Frequency noise and lineshape of a weakly damped single-mode laser

A single-mode semiconductor laser responds to noise through a resonance between photons and carriers. This page derives how that resonance enters the frequency noise spectrum and the optical line. The results are

S_ν(f) = (Δν_ST/π) [1 + α² |H(f)|²],  H = ω_R² / (ω_R² − ω² + iγω),  ω = 2πf,

and a line with satellites at multiples of the damped resonance frequency, unequal on the two sides when α ≠ 0.

1. Premises and conventions

The optical field is Re[A(t) exp(i2πν₀t)], with |A|² = P the photon number in the mode and ν₀ the noise-free lasing frequency. A growing phase of A therefore means a higher optical frequency. The carrier number is N. The model is

dA/dt = ½(1 + iα)[G(N) − 1/τp] A + F(t)
dN/dt = J − N/τe − G(N) P

Here G is the stimulated emission rate per photon, τp the photon lifetime, τe the carrier lifetime, J the pump rate and α the linewidth enhancement factor. With this sign convention, α > 0 means that extra carriers raise the optical frequency.

The premises are:

(a) G depends on N alone, so there is no gain compression.
(b) Noise enters through spontaneous emission into the mode. The pump and carrier noise terms are set to zero.
(c) F is white, Gaussian and circular: ⟨F(t)F*(t′)⟩ = R δ(t − t′) and ⟨F(t)F(t′)⟩ = 0, where R is the spontaneous emission rate into the mode.
(d) Fluctuations of N and of the relative amplitude are small enough for linear equations. The phase may wander without limit.
(e) The resonance is underdamped, γ < 2ω_R. Weak damping means γ ≪ ω_R.

Spectra use the transform factor exp(−iωt), so d/dt becomes iω. A two-sided density integrates to the variance over dω/2π from −∞ to ∞. The one-sided S_ν integrates to the variance of the frequency over df from 0 to ∞.

2. Linear equations

The noise-free steady state has G(N₀) = 1/τp and photon number P₀. Write

A = √P₀ exp(ρ + iφ),  N = N₀ + n,  G = 1/τp + G_N n.

Divide the field equation by A. Itô's rule for the logarithm adds a term proportional to the strength of ⟨FF⟩, which is zero by (c). Thus

dρ/dt + i dφ/dt = ½(1 + iα) G_N n + F exp(−ρ − iφ)/√P₀.

By (d), exp(−ρ) is replaced by 1 in the noise term. The phase at time t depends on earlier noise, and F is circular, so the factor exp(−iφ) leaves the noise statistics unchanged. Call the noise term f_r + i f_i. Its two real parts are uncorrelated and share the total strength R/P₀ equally. Each has the two-sided density

Q = R/(2P₀).

For the carriers, P ≈ P₀(1 + 2ρ), so the change of G P is G_N P₀ n + 2P₀ρ/τp. Define y = ½G_N n, the gain fluctuation acting on the amplitude. Then

dρ/dt = y + f_r
dy/dt = −γ y − ω_R² ρ
dφ/dt = α y + f_i

with

ω_R² = G_N P₀/τp,  γ = 1/τe + G_N P₀ = 1/τe + ω_R² τp.

3. Response to the noise

In the frequency domain the first two equations are

iωρ − y = f_r
ω_R² ρ + (iω + γ) y = 0.

Their determinant is D = iω(iω + γ) + ω_R² = ω_R² − ω² + iγω. Solving gives

y = −(ω_R²/D) f_r = −H f_r,  ρ = [(iω + γ)/D] f_r.

The minus sign shows the feedback: a noise event that raises the amplitude depletes the carriers. The phase then obeys

iωφ = f_i − αH f_r.

4. Frequency noise spectrum

The frequency deviation is (dφ/dt)/2π. Because f_i and f_r are uncorrelated, the densities add. A factor 2 converts the two-sided density to the one-sided one:

S_ν(f) = 2 · (1/4π²) · Q (1 + α²|H|²).

With Δν_ST = Q/2π = R/(4πP₀) this is

S_ν(f) = (Δν_ST/π)[1 + α²|H(f)|²].

Section 6 shows that Δν_ST is the full width at half maximum of the central line at α = 0.

The shape follows from |D|² = (ω_R² − ω²)² + γ²ω²:

• At f → 0, |H|² = 1 and S_ν = (1 + α²)Δν_ST/π.
• At f_R = ω_R/2π, |H|² = (ω_R/γ)².
• For γ² < 2ω_R², differentiating |D|² with respect to ω² puts the maximum of |H|² at ω² = ω_R² − γ²/2.
• |H|² returns to 1 at ω² = 2ω_R² − γ² and decreases beyond it. The α² part thus falls below its low-frequency value at about √2 f_R for weak damping, not at f_R.
• For f → ∞, |H|² approaches (f_R/f)⁴ and S_ν approaches Δν_ST/π.

5. Correlations that shape the line

The optical spectrum is the transform of the normalised field correlation

g(τ) = ⟨A*(0)A(τ)⟩/⟨P⟩.

In the linear model ρ and φ are linear in Gaussian noise, so they are jointly Gaussian. For a zero-mean Gaussian X, real or complex, ⟨exp X⟩ = exp(½⟨X²⟩). Take X = ρ(0) + ρ(τ) + iΔφ, with Δφ = φ(τ) − φ(0). Dividing by ⟨P⟩/P₀ = exp(2⟨ρ²⟩) gives

ln g(τ) = −½V(τ) − K(0) + K(τ) + iZ(τ)

V = ⟨Δφ²⟩,  K = ⟨ρ(0)ρ(τ)⟩,  Z = ⟨[ρ(0) + ρ(τ)]Δφ⟩.

It suffices to take τ > 0, since g(−τ) = g*(τ).

Basic integral. Let Γ = γ/2 = ω_R sin δ and Ω = √(ω_R² − Γ²) = ω_R cos δ. The zeros of D lie at iω = s and iω = s*, where s = −Γ + iΩ = iω_R exp(iδ). Define

B(τ) = ∫ (dω/2π) exp(iωτ)/|D|².

With p = iω, |D|² = (p − s)(p − s*)(p + s)(p + s*). For τ > 0 the contour closes on the left, around s and s*. The residue at s is exp(sτ)/[2iΩ · 2s · (−2Γ)] = exp(sτ − iδ)/(4γω_R² cos δ). Adding its complex conjugate from s* gives

B(τ) = exp(−Γτ) cos(Ωτ − δ)/(2γω_R² cos δ).

Phase variance. The correlation of y is C(τ) = Qω_R⁴B(τ). Its first integral, using 1/s = −i exp(−iδ)/ω_R, is

U(τ) = ∫₀^τ C du = Q/2 + [Qω_R/(2γ cos δ)] exp(−Γτ) sin(Ωτ − 2δ).

White noise f_i contributes Qτ to V, and αy contributes 2α² ∫₀^τ U du. Hence

V(τ) = Q(1 + α²)τ + [α²Q/(γ cos δ)] [cos 3δ − exp(−Γτ) cos(Ωτ − 3δ)].

The same V follows from the frequency noise spectrum as V = ∫₀^∞ S_ν(f) [2 sin(πfτ)/f]² df.

Amplitude correlation. The density of ρ is Q(ω² + γ²)/|D|². A factor ω² corresponds to −d²/dτ², so K = Q(γ²B − B″):

K(τ) = [Q/(2γ cos δ)] exp(−Γτ) [cos(Ωτ + δ) + (γ²/ω_R²) cos(Ωτ − δ)].

Amplitude-phase correlation. The noise f_i is independent of ρ, so Δφ enters Z through α∫₀^τ y du. From the carrier equation, ρ = −(dy/dt + γy)/ω_R². The derivative terms at times 0 and τ give −[C(τ) − C(0)] and +[C(τ) − C(0)] after integration, which cancel. The two γy terms are equal, leaving

Z(τ) = −(2αγ/ω_R²) U(τ) = −αQ {γ/ω_R² + [1/(ω_R cos δ)] exp(−Γτ) sin(Ωτ − 2δ)}.

6. The lineshape

Split each sine and cosine into exponentials. For τ > 0 the logarithm becomes

ln g = −κτ − a + b₊ exp(sτ) + b₋ exp(s*τ),  κ = Q(1 + α²)/2.

Collecting coefficients, with γ/ω_R = 2 sin δ:

b₊ = [Q/(4γ cos δ)] [α² e^(−3iδ) − 4α sin δ e^(−2iδ) + 4 sin²δ e^(−iδ) + e^(iδ)]
b₋ = [Q/(4γ cos δ)] [α² e^(3iδ) + 4α sin δ e^(2iδ) + 4 sin²δ e^(iδ) + e^(−iδ)]

The condition g(0) = 1 fixes a = b₊ + b₋.

The spectrum at optical offset Δ from ν₀, normalised to unit area, is 2 Re ∫₀^∞ g(τ) exp(−i2πΔτ) dτ. Expanding the exponentials of the b terms in power series and integrating term by term gives

L(Δ) = 2 Re Σ e^(−a) (b₊^m b₋^n / m! n!) / {κ + (m + n)Γ + i[2πΔ − (m − n)Ω]},

with m and n running from 0 to ∞.

The term m = n = 0 is the central line. For weak noise, |a| ≪ 1, its coefficient is nearly real and it is a Lorentzian of full width

Δν = κ/π = (1 + α²) Δν_ST.

This equals π times the low-frequency value of S_ν, which confirms the factor 1/π in section 4. The other terms are centred at Δ = (m − n)Ω/2π. The satellites therefore belong to multiples of the damped frequency Ω/2π, which tends to f_R for weak damping. The first pair has full width (κ + Γ)/π, and the leading terms of the second pair have (κ + 2Γ)/π.

7. Why the satellites are unequal

To first order in δ inside the brackets,

Re b± ≈ (Q/4γ) [1 + α² ∓ 2αγ/ω_R].

For α > 0 the satellite on the low-frequency side is the stronger one. The odd term comes from Z. If amplitude noise is dropped, K and Z vanish, g is real and the line is symmetric. The spectrum S_ν by itself thus fixes a symmetric line, and the asymmetry needs the amplitude-phase correlation.

A second route checks the sign. To first order in Q and away from the centre, the line is the spectral density W of ρ + iφ. Section 3 gives

ρ + iφ = f_i/ω + f_r [iω + γ − αω_R²/ω]/D,

W(ω) = Q {1/ω² + [ω² + (γ − αω_R²/ω)²]/|D|²}.

Here ω is 2πΔ and carries a sign. The difference between the two sides, for ω > 0, is

W(−ω) − W(ω) = 4αγω_R² Q/(ω|D|²).

It is positive for α > 0 and zero for α = 0.

8. Illustration: a model VCSEL at 850 nm

Take a single-mode VCSEL emitting 1 mW at 850 nm. The model parameters are assumed: τp = 2 ps, τe = 1 ns, f_R = 5 GHz, α = 3, an inversion factor n_sp = R/G = 1.5, and a fraction η = 0.5 of the photons lost from the mode that reaches the output beam.

Photon number and noise strength. The output power is η(hc/λ)P₀/τp, so

P₀ = P_out τp λ/(ηhc) = 1.71 × 10⁴,
R = n_sp/τp = 7.50 × 10¹¹ s⁻¹,
Δν_ST = R/(4πP₀) = 3.49 MHz,
Δν = (1 + α²)Δν_ST = 34.9 MHz.

Damping. γ = 1/τe + ω_R²τp = 2.97 × 10⁹ s⁻¹, so γ/ω_R = 0.0947. The mean square of ρ is K(0) = 0.00372, below one hundredth, in line with premise (d).

With this damping, the frequency noise spectrum S_ν(f) of section 4 is plotted around the resonance for α = 3 and, with the other parameters held fixed, for α = 1 and α = 0. The resonance peak near f_R = 5 GHz grows with α and is absent at α = 0. The curve for α = 3 falls back to its low-frequency value, the horizontal line, only at 7.06 GHz, well above f_R.

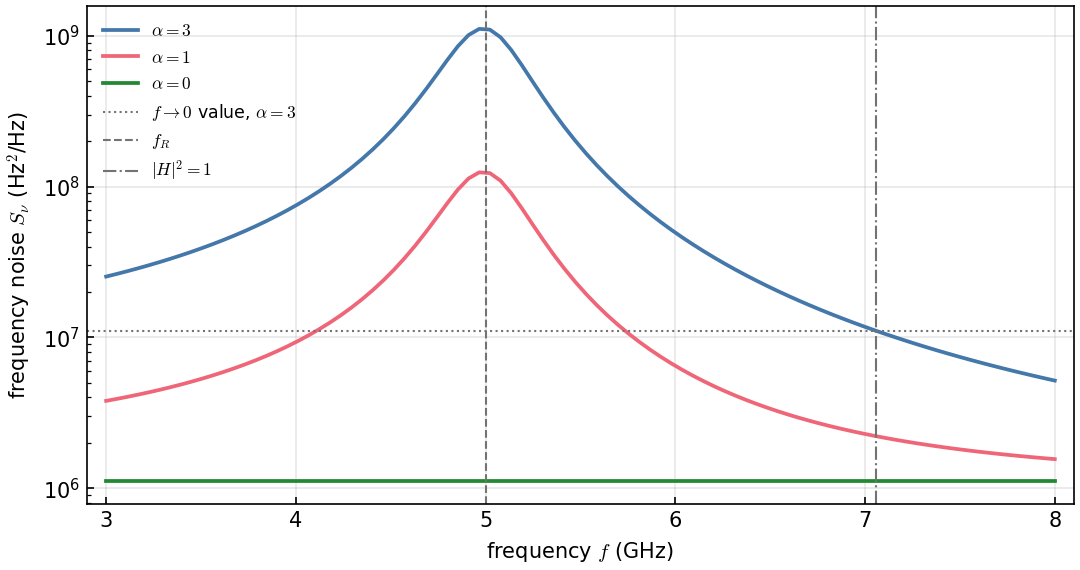

Frequency noise:

• low frequency: S_ν = 1.11 × 10⁷ Hz²/Hz
• at f_R: S_ν = 1.12 × 10⁹ Hz²/Hz, a factor 101 higher
• |H|² back at 1: f = 7.06 GHz
• high-frequency limit: Δν_ST/π = 1.11 × 10⁶ Hz²/Hz

Optical line. The satellites are evaluated at multiples of Ω/2π = 4.99 GHz, keeping the terms with m + n ≤ 2 in the series. Spectral densities relative to the line centre are:

• first satellite, low-frequency side: -28.7 dB
• first satellite, high-frequency side: -29.2 dB
• second satellite, low-frequency side: -50.9 dB
• second satellite, high-frequency side: -51.8 dB

The first low-frequency satellite has 1.12 times the density of its partner. At both second satellites the density exceeds that found a quarter of Ω/2π to either side, so the second pair also stands out as peaks in this model.